# Decay laws of an isolated two-dimensional island

My model is a circular island, one layer high, of radius $r$ and area $A=\pi r^2$, on a flat terrace. A concentric circular step of fixed radius $R>r$ surrounds it and acts as the sink. There is no deposition and no evaporation. One mobile species carries the material, and each adatom unit that leaves the island removes the area $\Omega$. Concentrations $c$ are numbers per area, $D$ is the surface diffusion coefficient, and the step free energy per length $\gamma$ is isotropic.

## Problem 1: the concentration at a curved edge

The adatom gas is dilute, and its equilibrium concentration at a straight step is $c_0$. What concentration $c_{\rm eq}(r)$ is in equilibrium with the island?

**Solution.** The edge costs the free energy $F=2\pi r\gamma$. Adding one unit enlarges the area by $\Omega$, so $2\pi r\,dr=\Omega\,dN$ and

$$\frac{dF}{dN}=2\pi\gamma\,\frac{\Omega}{2\pi r}=\frac{\gamma\Omega}{r}.$$

This is the excess chemical potential of the island over a straight step. The dilute gas has $\mu=\text{const}+k_BT\ln c$. Equating the two excesses gives

$$c_{\rm eq}(r)=c_0\,e^{\Gamma/r},\qquad \Gamma=\frac{\gamma\Omega}{k_BT}.$$

For $\Gamma/r\ll1$ I expand to first order:

$$c_{\rm eq}(r)-c_0\simeq \frac{c_0\Gamma}{r}.$$

This is what I mean by the small-curvature regime. The ratio of the full difference to the linear one is $1+\Gamma/(2r)+\dots$, so the linear form underestimates the driving force.

## Problem 2: the current from the island to the sink

I take the concentration field as stationary at each value of $r$. The sink holds $c(R)=c_0$. At the island edge, the net attachment current per length is $\kappa\,[c(r)-c_{\rm eq}(r)]$, with a kinetic coefficient $\kappa$ that has the dimension of a velocity. How many units leave the island per time?

**Solution.** On the terrace, Laplace's equation with circular symmetry has the solutions $1$ and $\ln\rho$, where $\rho$ is the distance from the centre. On top of the island the logarithm is excluded because it is singular at $\rho=0$. The field there is constant and carries no current.

Outside, diffusion must deliver what the edge takes up:

$$D\left.\frac{dc}{d\rho}\right|_{r}=\kappa\,[c(r)-c_{\rm eq}(r)].$$

With the attachment length $\ell=D/\kappa$, the field that meets both boundary conditions is

$$c(\rho)=c_0+[c_{\rm eq}(r)-c_0]\,\frac{\ln(R/\rho)}{\ln(R/r)+\ell/r}.$$

The outward current through the edge is $J=-2\pi rD\,c'(r)$, hence

$$J=\frac{2\pi D\,[c_{\rm eq}(r)-c_0]}{\ln(R/r)+\ell/r}.$$

The denominator is a sum of two resistances in series: $\ln(R/r)$ for the terrace and $\ell/r$ for the edge.

## Problem 3: the rate of area loss and its two limits

Find $dA/dt$ in the small-curvature regime, and say when each resistance controls it.

**Solution.** Each departing unit removes $\Omega$, so $dA/dt=-\Omega J$. I insert the linear driving force from Problem 1 and multiply numerator and denominator by $r$:

$$\frac{dA}{dt}=-\frac{2\pi B}{r\ln(R/r)+\ell},\qquad B=Dc_0\,\Omega\,\Gamma.$$

*Attachment-limited:* $\ell\gg r\ln(R/r)$. Then

$$\frac{dA}{dt}=-\frac{2\pi B}{\ell}=-2\pi\kappa c_0\Omega\Gamma .$$

The radius has dropped out: the perimeter grows as $r$, while the driving force falls as $1/r$. The sink distance has dropped out too.

*Diffusion-limited:* $\ell\ll r\ln(R/r)$. Then

$$\frac{dA}{dt}=-\frac{2\pi B}{r\ln(R/r)},$$

and the sink distance enters through the logarithm.

One bound is useful. The derivative of $r\ln(R/r)$ is $\ln(R/r)-1$, which vanishes at $r=R/e$, where the function has its maximum $R/e$. So $\ell\gg R/e$ makes the decay attachment-limited at every radius below $R$. No such blanket condition exists for the diffusion limit when $\ell>0$, because $r\ln(R/r)$ tends to zero for $r\to0$.

## Problem 4: the decay laws in time

Integrate the rate. Let $t_0$ be the time at which the small-curvature law, extrapolated, reaches $r=0$.

**Solution.** With $dA=2\pi r\,dr$ the rate becomes

$$B\,dt=-\left[r^2\ln(R/r)+\ell r\right]dr .$$

Integrating from the present radius down to zero gives

$$B\,(t_0-t)=\frac{r^3}{3}\left[\ln\frac Rr+\frac13\right]+\frac{\ell r^2}{2}.$$

If the last term dominates, the area is linear in time:

$$A=\frac{2\pi B}{\ell}\,(t_0-t).$$

If $\ell=0$, solving for the factor $r^3$ gives

$$A=\pi\left[\frac{3B\,(t_0-t)}{\ln(R/r)+1/3}\right]^{2/3}.$$

This is the law $A\propto(t_0-t)^{2/3}$ with a logarithmic factor that still contains $r$. To see what that factor does, I take the local exponent. From $t_0-t\propto r^3[\ln(R/r)+1/3]$,

$$\frac{d\ln(t_0-t)}{d\ln r}=3-\frac{1}{\ln(R/r)+1/3}=\frac{3\ln(R/r)}{\ln(R/r)+1/3},$$

and since $d\ln A/d\ln r=2$,

$$n=\frac{d\ln A}{d\ln(t_0-t)}=\frac23+\frac{2}{9\ln(R/r)}.$$

The local exponent lies above $2/3$ and approaches it for $R/r\to\infty$.

The extrapolated $t_0$ is a fitting constant of these laws. The premise $\Gamma/r\ll1$ is lost before the radius reaches zero, so I compare times between two radii that both satisfy it.

## Problem 5: a model TiN island on TiN(001)

A TiN island on TiN(001) at 1100 K shrinks from $r_0=$ 100 nm to $r_1=$ 50 nm inside a sink of radius $R=$ 500 nm. I assume $\Omega=$ 0.09 nm² per TiN unit, $\gamma=$ 2 eV/nm and $Dc_0=$ 5000 s⁻¹. I compare two assumed edges: a fast one with $\ell=0$ and a slow one with $\ell=$ 2000 nm. How do the area rates and the durations differ? The numbers belong to this model.

**Solution.** The capillary length is $\Gamma=$ 1.90 nm. At the smaller radius $\Gamma/r_1=$ 0.038, so I use the small-curvature law. The rate constant is $B=$ 855 nm³/s.

For the slow edge I check the bound from Problem 3: $R/e=$ 184 nm, less than a tenth of $\ell$. That edge is attachment-limited throughout.

The rates follow from Problem 3 with both resistances kept. The duration is the difference of the integrated law at the two radii:

$$\Delta t=\frac1B\left\{\frac{r_0^3}{3}\left[\ln\frac{R}{r_0}+\frac13\right]-\frac{r_1^3}{3}\left[\ln\frac{R}{r_1}+\frac13\right]+\frac{\ell\,(r_0^2-r_1^2)}{2}\right\}.$$

| Quantity | Fast edge | Slow edge |
|---|---|---|
| Area loss rate at $r_0$ (nm²/s) | 33.4 | 2.48 |
| Area loss rate at $r_1$ (nm²/s) | 46.6 | 2.54 |
| Ratio of the rates, $r_1$ to $r_0$ | 1.40 | 1.02 |
| Duration $\Delta t$ (s) | 629 | 9410 |

The slow edge loses area at a nearly constant rate, which is the linear law. At the fast edge the loss accelerates. A bare $2/3$ law has $dA/dt\propto A^{-1/2}\propto 1/r$ and would give a rate ratio of 2.0. The logarithm lowers this to 1.40. In the same way, the local exponent is 0.805 at $r_0$ and 0.763 at $r_1$, above $2/3$ at both ends. With this sink distance, I would fit the fast-edge data with the logarithm included.

The comparison of the area rates at $r_1$ and $r_0$ is extended here to all radii in between, with each rate divided by its own value at $r_0$ and the sink held at $R=$ 500 nm. Read from right to left, as the island shrinks, the slow edge with $\ell=$ 2000 nm stays almost level, while the fast edge with $\ell=0$ rises clearly but remains below the bare $2/3$ law.

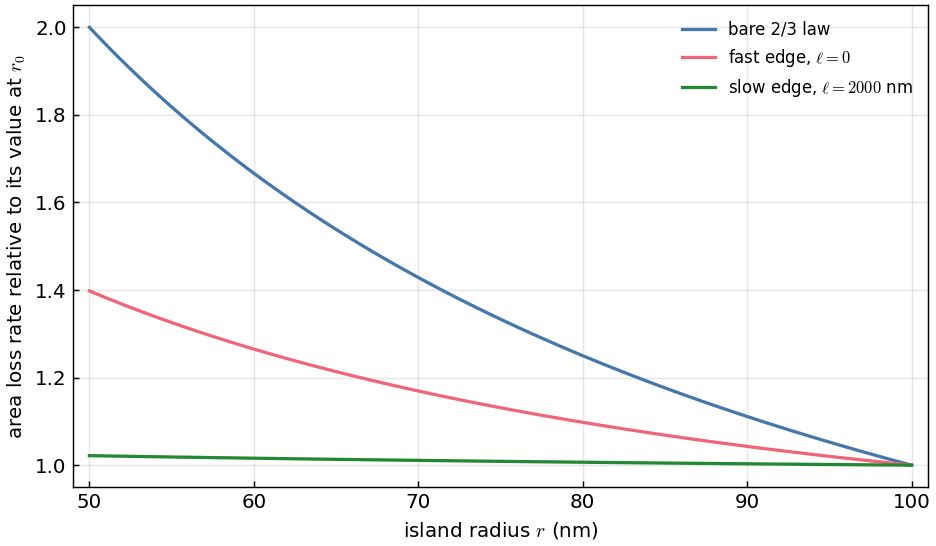

The sink distance gives a second way to tell the edges apart. Doubling $R$ adds $\ln 2\,(r_0^3-r_1^3)/(3B)$ to either duration. That lengthens the decay by 38 % at the fast edge and by 2.5 % at the slow one.

Last, I check the linearisation by integrating with the full driving force $c_0(e^{\Gamma/r}-1)$. Since $e^x-1>x$ for $x>0$, the island must shrink faster. The durations become 622 s and 9290 s, shorter by 1.2 % and 1.3 %. Between these radii, the integrated small-curvature law with both resistances kept therefore gives the duration to within two per cent at either edge.